# Choosing a kernel and a cutoff for the correlation energy

Nilufar and Kofi need the correlation energy of a uniform, unpolarized electron gas at $r_s=4$ bohr. They want it within 1 mHa per electron of the Perdew–Wang reference, with a cutoff error below 0.1 mHa. The energy is an integral over wave vector $q$, stopped at a cutoff $Q$ and measured against the Fermi wave vector $k_F$. They have three response kernels to choose from: none (RPA), the constant local-density exchange kernel (ALDAx), and the same constant kept only up to $2k_F$ (rALDA).

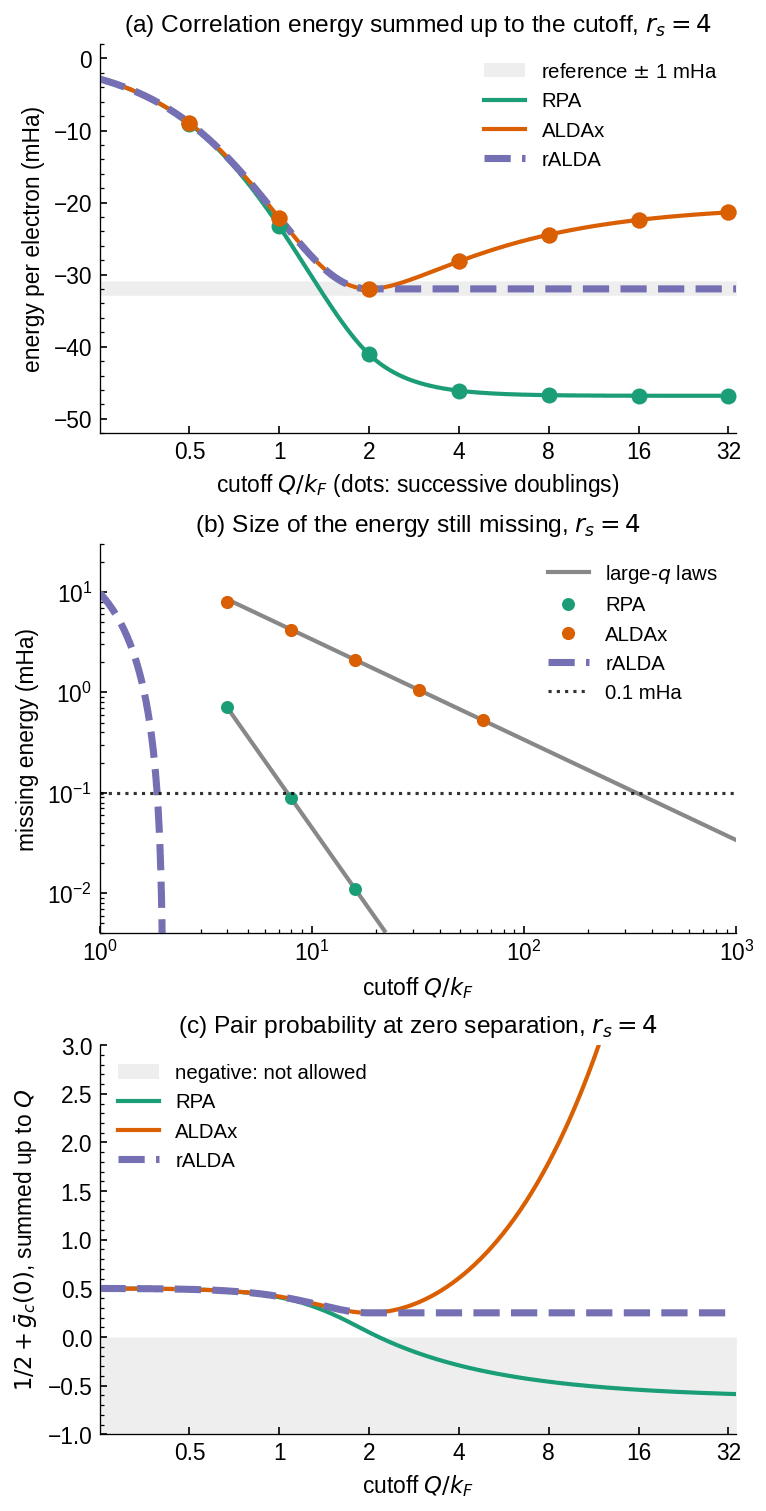

**Kofi:** I'd take ALDAx. In (a) the orange curve is levelling off by $32k_F$. One more doubling and we're converged.

**Nilufar:** I read that curve as far from converged. It needs about four more doublings.

**Kofi:** Four? The last step is only about 1 mHa.

**Nilufar:** Compare that step with the ones before it. From the orange dot at 4 onwards, each rise is roughly half the previous one. If that continues, what remains is

$$
\Delta\left(\tfrac12+\tfrac14+\tfrac18+\dots\right)=\Delta,
$$

where $\Delta$ is the last step. So about 1 mHa is still missing. Panel (b) confirms it: find the orange dot at $Q/k_F=32$ and read its height.

**Kofi:** Then halving 1 mHa until it drops below 0.1 does take four doublings. I concede. But I use the same doubling test for RPA, and there it works.

**Nilufar:** Because the slopes in (b) differ. The RPA remainder falls as $1/Q^3$, so each doubling divides it by eight, and what remains is only a seventh of the last step. With ALDAx it falls as $1/Q$. A constant kernel doesn't fade at large $q$, while the Coulomb interaction does. To meet our tolerance, follow each grey line to the dotted one. The two cutoffs differ by a factor of more than 40, and the cutoff energy goes as $Q^2$.

**Kofi:** Could we extrapolate instead of paying for that?

**Nilufar:** Yes, and you can do it on the plot. Add the last orange step once more above the last orange dot in (a). Where does that put you relative to the grey band?

**Kofi:** Near −20 mHa, more than 10 mHa too high. So extrapolation would give me a well-converged number that fails the accuracy target. RPA converges cheaply, but it levels off on the other side of the band. What about ALDAx stopped at its minimum? That lies inside the band.

**Nilufar:** For this gas, that is exactly the rALDA energy. The minimum is where the Coulomb repulsion and the constant attraction cancel:

$$
\frac{4\pi}{q^2}=\frac{\pi}{k_F^2}\quad\Rightarrow\quad q=2k_F .
$$

Beyond that point ALDAx makes the electrons attract each other, and the energy climbs. rALDA sets the kernel to minus the Coulomb interaction there, so nothing more is added.

**Kofi:** If the number is the same, why does the label matter?

**Nilufar:** It decides what happens when someone raises the cutoff. With truncated ALDAx, $2k_F$ is part of the model disguised as a convergence setting, and a more careful run spoils the answer. With rALDA, a larger $Q$ is harmless. A slightly smaller one is forgiving too: see where the dashed curve in (b) crosses the dotted line. The contribution per unit $q$ goes to zero at $2k_F$, so the error starts quadratically as you move below it.

**Kofi:** So: rALDA, $Q=2k_F$. With $k_F=0.480$ bohr$^{-1}$, that's 0.96 bohr$^{-1}$. Would you keep this choice at other densities?

**Nilufar:** For the energy, at $r_s=1$ and 10, yes: the deviations there are +0.8 and −0.9 mHa. But that tests the integral. Errors at different $q$ may compensate, so I wouldn't choose it for the structure factor on this evidence.

**Kofi:** And for the probability of finding two electrons at the same point?

**Nilufar:** Panel (c) rules out the other two: one curve ends in the forbidden region, and the other keeps rising with $Q$. rALDA settles at a positive value, but this is an average over interaction strengths from zero to full. At full strength it is still positive at $r_s=4$, but negative at $r_s=10$. For that quantity, I'd look for another kernel in the dilute gas.